\section*{Hartree stress in reciprocal space}

\subsection*{Problem}

A periodic electron density $n(\mathbf r)$ is given in a crystal of cell volume $\Omega$.

\begin{enumerate}
\item[(a)] Write the Hartree energy per cell as a sum over the reciprocal lattice.
\item[(b)] Find how the volume, the reciprocal vectors and the Fourier coefficients of the density change under a homogeneous strain.
\item[(c)] Derive the Hartree stress tensor.
\item[(d)] Find its trace, bounds on its principal values, its form in real space and its form under cubic symmetry.
\item[(e)] Show that it is the Hartree part of the stress in a variational plane-wave calculation, and find the term to be added when the density does not follow the strain.
\item[(f)] Evaluate it for a simple cubic array of Gaussian charges, and check the values against finite differences of the energy.
\end{enumerate}

\subsection*{Premises and conventions}

Hartree atomic units are used: lengths are in bohr, energies are in hartree, and two electrons at distance $r$ have the Coulomb energy $1/r$. The unit of stress, one hartree per cubic bohr, is 29421 GPa. Greek indices denote Cartesian components. The lattice vectors $\mathbf a_i$ and reciprocal basis vectors $\mathbf b_j$ obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. A reciprocal lattice vector $\mathbf G=\sum_j m_j\mathbf b_j$ is labelled by the integer triple $\mathbf m$, and $G=|\mathbf G|$.

\textbf{P1 (density).} The density is real, has the period of the lattice in all three directions, and is square integrable over a cell. Its mean value is $\bar n$.

\textbf{P2 (energy).} A uniform background of opposite charge makes the cell neutral at every strain. The Hartree potential $v$ is periodic, so there is no macroscopic electric field. The potential and the Hartree energy per cell are defined by
\begin{equation}
\nabla^2v=-4\pi(n-\bar n),\qquad
E_H=\frac12\int_\Omega (n-\bar n)\,v\,d^3r .
\label{eq:def}
\end{equation}

\textbf{P3 (strain).} A homogeneous strain is a constant symmetric matrix $\epsilon$, with eigenvalues between $-1/2$ and $1/2$, that moves each point $\mathbf r$ to $(1+\epsilon)\mathbf r$. The density is carried along, which means that the electrons in a volume element stay in the image of that element. With a subscript $\epsilon$ marking strained quantities,
\begin{equation}
n_\epsilon\big((1+\epsilon)\mathbf r\big)=\frac{n(\mathbf r)}{\det(1+\epsilon)} .
\label{eq:carry}
\end{equation}

\textbf{P4 (stress).} For a function $f$ of the strain, $\partial f/\partial\epsilon_{\alpha\beta}$ is the symmetric array of coefficients in $f(\epsilon)=f(0)+\sum_{\alpha\beta}(\partial f/\partial\epsilon_{\alpha\beta})\,\epsilon_{\alpha\beta}+O(\epsilon^2)$, where the sum runs over all nine index pairs. The Hartree stress and pressure are
\begin{equation}
\sigma_{\alpha\beta}=\frac1\Omega\frac{\partial E_H}{\partial\epsilon_{\alpha\beta}},\qquad
P_H=-\frac13\operatorname{tr}\sigma .
\label{eq:stressdef}
\end{equation}
A positive diagonal component is therefore tensile: the energy rises when the cell is stretched along that axis.

\subsection*{Solution (a): the energy}

Expand the density in a Fourier series,
\begin{equation}
n(\mathbf r)=\sum_{\mathbf G}n(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},\qquad
n(\mathbf G)=\frac1\Omega\int_\Omega n(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r ,
\label{eq:fourier}
\end{equation}
and expand $v$ in the same way. The coefficient at $\mathbf G=0$ is $\bar n$, so $n-\bar n$ has the same coefficients as $n$ for $\mathbf G\ne0$ and none at $\mathbf G=0$. The Laplacian multiplies each plane wave by $-G^2$. Poisson's equation in \eqref{eq:def} thus gives
\begin{equation}
v(\mathbf G)=\frac{4\pi\,n(\mathbf G)}{G^2}\qquad(\mathbf G\ne0).
\label{eq:pot}
\end{equation}
For two real, periodic, square-integrable functions $f$ and $g$, Parseval's theorem reads
\begin{equation}
\frac1\Omega\int_\Omega f\,g\,d^3r=\sum_{\mathbf G}f(\mathbf G)^*\,g(\mathbf G).
\label{eq:parseval}
\end{equation}
Take $f=n-\bar n$ and $g=v$. The undetermined mean of $v$ multiplies the vanishing mean of $n-\bar n$ and drops out, which leaves
\begin{equation}
E_H=\frac\Omega2\sum_{\mathbf G\ne0}\frac{4\pi\,|n(\mathbf G)|^2}{G^2}.
\label{eq:energy}
\end{equation}
No term is negative. The sum converges, because $G$ is at least the length $G_{\min}$ of the shortest nonzero reciprocal vector and $\sum_{\mathbf G}|n(\mathbf G)|^2$ is finite by P1 and \eqref{eq:parseval}.

\subsection*{Solution (b): the effect of strain}

Equation \eqref{eq:energy} depends on the strain through $\Omega$, $\mathbf G$ and $n(\mathbf G)$. Each is followed at fixed label $\mathbf m$.

\textbf{Volume.} The strained lattice vectors are $(1+\epsilon)\mathbf a_i$, and their triple product is $\Omega_\epsilon=\Omega\det(1+\epsilon)$. In the expansion of the determinant, the product of the diagonal elements gives $1+\operatorname{tr}\epsilon+O(\epsilon^2)$, and every other product contains at least two off-diagonal elements. Hence
\begin{equation}
\frac{\partial\Omega_\epsilon}{\partial\epsilon_{\alpha\beta}}=\Omega\,\delta_{\alpha\beta}.
\label{eq:dvol}
\end{equation}

\textbf{Reciprocal vectors.} Since $\epsilon$ is symmetric, the vectors $(1+\epsilon)^{-1}\mathbf b_j$ have the scalar products $2\pi\delta_{ij}$ with the strained lattice vectors. They are therefore the strained reciprocal basis, and
\begin{equation}
\mathbf G_\epsilon=(1+\epsilon)^{-1}\mathbf G=\mathbf G-\epsilon\,\mathbf G+O(\epsilon^2).
\label{eq:Gstrain}
\end{equation}
Squaring gives $G_\epsilon^2=G^2-2\sum_{\alpha\beta}G_\alpha\epsilon_{\alpha\beta}G_\beta+O(\epsilon^2)$, that is,
\begin{equation}
\frac{\partial G_\epsilon^2}{\partial\epsilon_{\alpha\beta}}=-2\,G_\alpha G_\beta .
\label{eq:dG}
\end{equation}
The matrix in \eqref{eq:Gstrain} is invertible, so the omitted vector $\mathbf G_\epsilon=0$ has the label $\mathbf m=0$ at every strain.

\textbf{Fourier coefficients.} Write \eqref{eq:fourier} for the strained crystal and substitute $\mathbf r'=(1+\epsilon)\mathbf r$. The Jacobian $\det(1+\epsilon)$ cancels the determinant in \eqref{eq:carry}. The phase is unchanged, because $\mathbf G_\epsilon\cdot\mathbf r'=\mathbf G\cdot\mathbf r$ by \eqref{eq:Gstrain}. Thus
\begin{equation}
\begin{aligned}
\Omega_\epsilon\,n_\epsilon(\mathbf G_\epsilon)
&=\int_{\Omega_\epsilon}n_\epsilon(\mathbf r')\,e^{-i\mathbf G_\epsilon\cdot\mathbf r'}\,d^3r'\\
&=\int_\Omega n(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=\Omega\,n(\mathbf G)\equiv Q_{\mathbf m}.
\end{aligned}
\label{eq:invariant}
\end{equation}
The products $Q_{\mathbf m}$ are independent of the strain. For $\mathbf m=0$ this states that the number of electrons in a cell is conserved.

\subsection*{Solution (c): the stress}

Apply \eqref{eq:energy} to the strained crystal and eliminate the coefficients in favour of the invariants:
\begin{equation}
E_H(\epsilon)=\frac{2\pi}{\Omega_\epsilon}\sum_{\mathbf m\ne0}\frac{|Q_{\mathbf m}|^2}{G_\epsilon^2}.
\label{eq:Estrain}
\end{equation}
The strain now appears in the two factors $1/\Omega_\epsilon$ and $1/G_\epsilon^2$.

The series may be differentiated term by term, for the following reason. Each term is $|Q_{\mathbf m}|^2/G^2$ times a smooth function of $\epsilon$ and of the direction of $\mathbf G$. The strains allowed by P3 and the directions form a compact set, on which this function and its first and second derivatives are bounded. Each term and its derivatives are therefore bounded by a constant times $|Q_{\mathbf m}|^2/G_{\min}^2$. These bounds have a finite sum by part (a), so the Weierstrass test gives uniform convergence of the differentiated series.

By \eqref{eq:dvol}, \eqref{eq:dG} and the chain rule,
\begin{equation}
\frac{\partial}{\partial\epsilon_{\alpha\beta}}\frac1{\Omega_\epsilon}=-\frac{\delta_{\alpha\beta}}{\Omega},\qquad
\frac{\partial}{\partial\epsilon_{\alpha\beta}}\frac1{G_\epsilon^2}=\frac{2G_\alpha G_\beta}{G^4}.
\end{equation}
The product rule applied to \eqref{eq:Estrain} then gives
\begin{equation}
\frac{\partial E_H}{\partial\epsilon_{\alpha\beta}}
=\frac{2\pi}{\Omega}\sum_{\mathbf m\ne0}\frac{|Q_{\mathbf m}|^2}{G^2}
\left(\frac{2G_\alpha G_\beta}{G^2}-\delta_{\alpha\beta}\right).
\end{equation}
Divide by $\Omega$ as \eqref{eq:stressdef} prescribes, and put back $Q_{\mathbf m}=\Omega\,n(\mathbf G)$. The result is
\begin{equation}
\boxed{\;\sigma_{\alpha\beta}=\frac12\sum_{\mathbf G\ne0}\frac{4\pi\,|n(\mathbf G)|^2}{G^2}
\left(\frac{2G_\alpha G_\beta}{G^2}-\delta_{\alpha\beta}\right).\;}
\label{eq:stress}
\end{equation}
It holds under P1 to P4. The term in $\delta_{\alpha\beta}$ sums to $-\delta_{\alpha\beta}E_H/\Omega$ and comes from the change of volume. The term in $G_\alpha G_\beta$ comes from the change of the wavelengths. Since the derivation treats each label separately, \eqref{eq:stress} also holds when energy and stress are both restricted to one finite set of labels that is kept fixed under strain.

\subsection*{Solution (d): properties of the tensor}

\textbf{Trace.} The trace of the bracket in \eqref{eq:stress} is $2-3=-1$ for every $\mathbf G$. Comparison with \eqref{eq:energy} gives
\begin{equation}
\operatorname{tr}\sigma=-\frac{E_H}{\Omega},\qquad P_H=\frac{E_H}{3\Omega}.
\label{eq:trace}
\end{equation}
The Hartree pressure is thus positive unless the density is uniform, in which case it vanishes.

As a check, take the isotropic strain $1+\epsilon=\lambda\,1$. Then $\Omega_\epsilon=\lambda^3\Omega$ and $G_\epsilon^2=G^2/\lambda^2$, so \eqref{eq:Estrain} becomes $E_H/\lambda$. The energy is proportional to $\Omega_\epsilon^{-1/3}$, and $-dE_H/d\Omega=E_H/(3\Omega)$, in agreement with \eqref{eq:trace}.

\textbf{Bounds.} Let $\mathbf u$ be a unit vector and $\vartheta_{\mathbf G}$ its angle with $\mathbf G$. Contracting the bracket twice with $\mathbf u$ gives $2\cos^2\vartheta_{\mathbf G}-1=\cos2\vartheta_{\mathbf G}$, so that
\begin{equation}
\mathbf u\cdot\sigma\,\mathbf u=2\pi\sum_{\mathbf G\ne0}\frac{|n(\mathbf G)|^2}{G^2}\cos2\vartheta_{\mathbf G},\qquad
|\mathbf u\cdot\sigma\,\mathbf u|\le\frac{E_H}{\Omega}.
\label{eq:bounds}
\end{equation}
Every principal stress therefore lies between $-E_H/\Omega$ and $E_H/\Omega$.

Both limits are reached by the density $\bar n+A\cos Kx$. It has the coefficients $A/2$ at the two vectors $\pm K$ along $x$, so \eqref{eq:energy} and \eqref{eq:stress} give
\begin{equation}
\frac{E_H}{\Omega}=\frac{\pi A^2}{K^2},\qquad
\sigma_{xx}=-\sigma_{yy}=-\sigma_{zz}=\frac{\pi A^2}{K^2}.
\end{equation}
The signs can be confirmed directly. A stretch by $\lambda$ along $x$ divides both $A$ and $K$ by $\lambda$ and multiplies the volume by $\lambda$, so the energy becomes $\lambda E_H$. The same stretch along $y$ leaves $K$ unchanged, so the energy becomes $E_H/\lambda$.

\textbf{Real space.} Define the field $\mathbf F=-\nabla v$, whose coefficients are $-i\mathbf G\,v(\mathbf G)$. Equations \eqref{eq:pot} and \eqref{eq:parseval} give
\begin{equation}
\frac1\Omega\int_\Omega F_\alpha F_\beta\,d^3r
=16\pi^2\sum_{\mathbf G\ne0}|n(\mathbf G)|^2\,\frac{G_\alpha G_\beta}{G^4}.
\end{equation}
Divided by $4\pi$, this is the first term of \eqref{eq:stress}. Its trace divided by $8\pi$ is $E_H/\Omega$. Therefore
\begin{equation}
\sigma_{\alpha\beta}=\frac1\Omega\int_\Omega\frac1{4\pi}
\left(F_\alpha F_\beta-\frac12\,\delta_{\alpha\beta}F^2\right)d^3r .
\end{equation}
The electric field of the electrons and the background is $-\mathbf F$, and the integrand is even in $\mathbf F$. The Hartree stress is thus the cell average of the Maxwell stress tensor of that field.

\textbf{Cubic symmetry.} Suppose that lattice and density are invariant under the reflection of each Cartesian axis and under permutations of the axes. Then $|n(\mathbf G)|^2$ has the same invariances. The reflection $G_\alpha\to-G_\alpha$ cancels the terms of each off-diagonal component in pairs, and the permutations make the three diagonal components equal. The trace \eqref{eq:trace} fixes their common value:
\begin{equation}
\sigma_{\alpha\beta}=-\frac{E_H}{3\Omega}\,\delta_{\alpha\beta}.
\label{eq:cubic}
\end{equation}

\subsection*{Solution (e): the role of premise P3}

Let the density be $n=\sum_j f_j|\psi_j|^2$, with fixed occupations $f_j$ and orbitals
\begin{equation}
\psi_j(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf m}c_{j\mathbf m}\,e^{i(\mathbf k_j+\mathbf G)\cdot\mathbf r}.
\end{equation}
The finite set of labels $\mathbf m$ is held fixed under strain, and each Bloch vector $\mathbf k_j$ transforms like $\mathbf G$ in \eqref{eq:Gstrain}. At fixed coefficients the phases at corresponding points are unchanged, while the squared prefactor is divided by $\det(1+\epsilon)$. A strain at fixed coefficients therefore gives the density \eqref{eq:carry}.

Collect the real and imaginary parts of the coefficients in a vector $\xi$. Orthonormality at a given Bloch vector reads $\sum_{\mathbf m}c_{j\mathbf m}^*c_{j'\mathbf m}=\delta_{jj'}$. These conditions do not contain the strain, and we write them as real equations $g_l(\xi)=0$. Assume that the total energy $E(\xi,\epsilon)$, of which $E_H$ is one term, is stationary under these constraints at a point $\xi(\epsilon)$ that is differentiable in $\epsilon$. With Lagrange multipliers $\Lambda_l$, stationarity means $\nabla_\xi E=\sum_l\Lambda_l\nabla_\xi g_l$, and the chain rule gives
\begin{equation}
\frac{dE}{d\epsilon_{\alpha\beta}}
=\left.\frac{\partial E}{\partial\epsilon_{\alpha\beta}}\right|_\xi
+\sum_l\Lambda_l\,\nabla_\xi g_l\cdot\frac{d\xi}{d\epsilon_{\alpha\beta}} .
\end{equation}
Each scalar product in the last sum is the strain derivative of $g_l(\xi(\epsilon))$, which is zero because the constraints hold at every strain. The total stress is thus the sum of the derivatives of the energy terms at fixed coefficients, and \eqref{eq:stress} is its Hartree part.

If a density is instead prescribed to change in a way that violates \eqref{eq:carry}, the $Q_{\mathbf m}$ in \eqref{eq:Estrain} depend on the strain. Provided that the differentiated series still converges uniformly, the product rule adds to \eqref{eq:stress} the term
\begin{equation}
\Delta\sigma_{\alpha\beta}=\frac{2\pi}{\Omega^2}\sum_{\mathbf m\ne0}\frac1{G^2}\,
\frac{\partial|Q_{\mathbf m}|^2}{\partial\epsilon_{\alpha\beta}} .
\label{eq:extra}
\end{equation}

\subsection*{Solution (f): simple cubic array of Gaussian charges}

\textbf{Model.} On each site $\mathbf R$ of a simple cubic lattice of constant $a$, place a Gaussian cloud of $N$ electrons with covariance matrix $C$:
\begin{equation}
n(\mathbf r)=\frac{N}{\sqrt{(2\pi)^3\det C}}\sum_{\mathbf R}
\exp\!\left[-\tfrac12(\mathbf r-\mathbf R)\cdot C^{-1}(\mathbf r-\mathbf R)\right].
\end{equation}
Here $\Omega=a^3$ and $\mathbf G=2\pi\mathbf m/a$. In \eqref{eq:fourier}, the lattice sum and the cell integral combine into the integral of one cloud over all space. Along the principal axes of $C$ this factorises into three Fourier transforms of normalised Gaussians. An axis of variance $s^2$ contributes $e^{-s^2k^2/2}$, where $k$ is the component of $\mathbf G$ along it. Hence
\begin{equation}
Q_{\mathbf m}=N\exp\!\left(-\tfrac12\,\mathbf G\cdot C\,\mathbf G\right).
\end{equation}
Under P3 the covariance becomes $(1+\epsilon)C(1+\epsilon)$. By \eqref{eq:Gstrain} the exponent is then unchanged, as \eqref{eq:invariant} requires.

Give the cloud the standard deviation $s_\parallel\ge s$ along $[110]$ and $s$ in the two perpendicular directions. With $m=|\mathbf m|$ and $\kappa=(2\pi s/a)^2$, the exponent is determined by
\begin{equation}
q_{\mathbf m}\equiv\mathbf G\cdot C\,\mathbf G
=\kappa m^2+\frac{2\pi^2}{a^2}\,(s_\parallel^2-s^2)(m_1+m_2)^2 .
\end{equation}
Equations \eqref{eq:energy} and \eqref{eq:stress} become
\begin{equation}
E_H=\frac{N^2}{2\pi a}\sum_{\mathbf m\ne0}\frac{e^{-q_{\mathbf m}}}{m^2},\qquad
\sigma_{\alpha\beta}=\frac{N^2}{2\pi a^4}\sum_{\mathbf m\ne0}\frac{e^{-q_{\mathbf m}}}{m^2}
\left(\frac{2m_\alpha m_\beta}{m^2}-\delta_{\alpha\beta}\right).
\label{eq:sums}
\end{equation}
The symmetry $m_3\to-m_3$ gives $\sigma_{xz}=\sigma_{yz}=0$, and the exchange of $m_1$ and $m_2$ gives $\sigma_{xx}=\sigma_{yy}$. For spherical clouds, $s_\parallel=s$, equation \eqref{eq:cubic} applies. For elongated clouds, $s_\parallel>s$, a term with $m_1m_2>0$ has a smaller weight than its partner with $m_2$ reversed, so $\sigma_{xy}$ is negative.

\textbf{Parameters and truncation.} The assumed parameters of the model are $a=8$ bohr, $N=4$ and $s=1.6$ bohr, with $s_\parallel=2.0$ bohr for the elongated clouds. They give $\kappa=1.579$. The sums are taken over $|m_j|\le M$ with $M=3$.

An omitted term has $m^2\ge(M+1)^2$ and $q_{\mathbf m}\ge\kappa m^2$, and its bracket in \eqref{eq:sums} has modulus at most 1. The sum of $e^{-\kappa m^2}$ over a cube of labels factorises, so the truncation error of any stress component is at most
\begin{equation}
\frac{N^2}{2\pi a^4}\,\frac{\theta_\infty^3-\theta_M^3}{(M+1)^2},\qquad
\theta_M=\sum_{p=-M}^{M}e^{-\kappa p^2}.
\end{equation}
For the chosen parameters this bound is 0.15 Pa.

\textbf{Finite differences.} At finite strain, \eqref{eq:Estrain} reads
\begin{equation}
E_H(\epsilon)=\frac{N^2}{2\pi a\det(1+\epsilon)}\sum_{\mathbf m\ne0}
\frac{e^{-q_{\mathbf m}}}{|(1+\epsilon)^{-1}\mathbf m|^2}.
\end{equation}
For the stretch $\epsilon_{xx}=t$, with all other components zero, the determinant is $1+t$ and the denominator in the sum is $m_1^2/(1+t)^2+m_2^2+m_3^2$. The quotient $[E_H(t)-E_H(-t)]/(2t\Omega)$ tends to $\sigma_{xx}$ as $t\to0$, and the stretch along $z$ gives $\sigma_{zz}$ in the same way.

For the shear $\epsilon_{xy}=\epsilon_{yx}=t$, the determinant is $1-t^2$ and the denominator is $[(m_1-tm_2)^2+(m_2-tm_1)^2]/(1-t^2)^2+m_3^2$. Two index pairs contribute in P4, so the quotient that tends to $\sigma_{xy}$ is $[E_H(t)-E_H(-t)]/(4t\Omega)$. The last column of the table uses $t=0.0001$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Spherical, & Elongated, & Elongated,\\
 & sums \eqref{eq:sums} & sums \eqref{eq:sums} & differences\\
\hline
$E_H$ (hartree) & $0.48386$ & $0.35511$ & \\
$E_H/\Omega$ (GPa) & $27.8039$ & $20.4054$ & \\
$\sigma_{xx}=\sigma_{yy}$ (GPa) & $-9.2680$ & $-8.6454$ & $-8.6454$\\
$\sigma_{zz}$ (GPa) & $-9.2680$ & $-3.1147$ & $-3.1147$\\
$\sigma_{xy}$ (GPa) & $0$ & $-0.7679$ & $-0.7679$\\
$\operatorname{tr}\sigma$ (GPa) & $-27.8039$ & $-20.4054$ & \\
\hline
\end{tabular}
\end{center}

The difference quotients agree with the sums to within one part in a million, and both traces equal $-E_H/\Omega$. For the elongated clouds the principal stresses are $\sigma_{xx}+\sigma_{xy}=-9.41$ GPa along $[110]$, $\sigma_{xx}-\sigma_{xy}=-7.88$ GPa along $[1\bar10]$ and $\sigma_{zz}=-3.11$ GPa along $[001]$. All three lie within the bounds \eqref{eq:bounds}.

How close do the principal stresses come to these bounds as the clouds are made longer? The figure shows all three, labelled by their axes, and the bounds $\pm E_H/\Omega$ against $s_\parallel$, at fixed $a=8$ bohr, $N=4$ and $s=1.6$ bohr. From the common value $-9.27$ GPa for spherical clouds, the stress along the long axis $[110]$ approaches the lower bound, while the stress along $[001]$ changes sign and becomes tensile but stays below the upper bound.

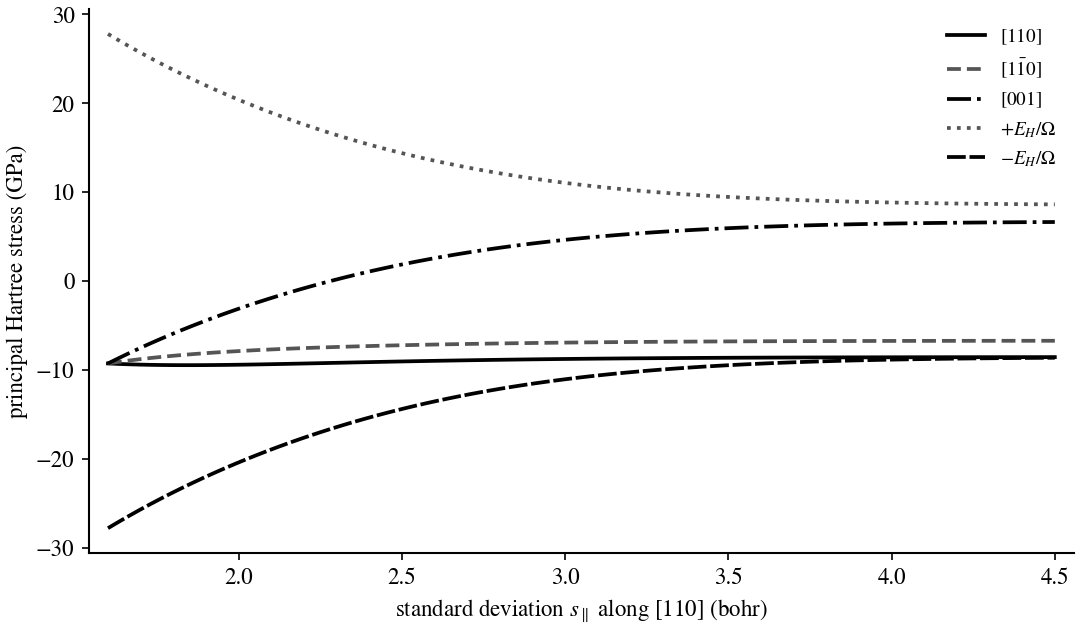

\textbf{Rigid clouds.} Finally let the spherical clouds keep their shape and width while their centres follow the strain. Then $|Q_{\mathbf m}|^2=N^2e^{-s^2G_\epsilon^2}$, whose derivative is $2s^2G_\alpha G_\beta|Q_{\mathbf m}|^2$ by \eqref{eq:dG}. The Gaussian decay ensures uniform convergence, and \eqref{eq:extra} has the trace $4\pi s^2\sum_{\mathbf G\ne0}|n(\mathbf G)|^2$. The pressure becomes
\begin{equation}
P_{\mathrm{rigid}}=P_H-\frac{4\pi s^2}{3}\sum_{\mathbf G\ne0}|n(\mathbf G)|^2
=\frac{N^2}{6\pi a^4}\sum_{\mathbf m\ne0}\frac{e^{-\kappa m^2}}{m^2}\,(1-2\kappa m^2).
\end{equation}
Here $2\kappa>1$, so every term is negative, and the sum over the same labels gives $P_{\mathrm{rigid}}=-26.1$ GPa. The same array with its density carried along by the strain has the Hartree pressure $P_H=E_H/(3\Omega)=9.27$ GPa.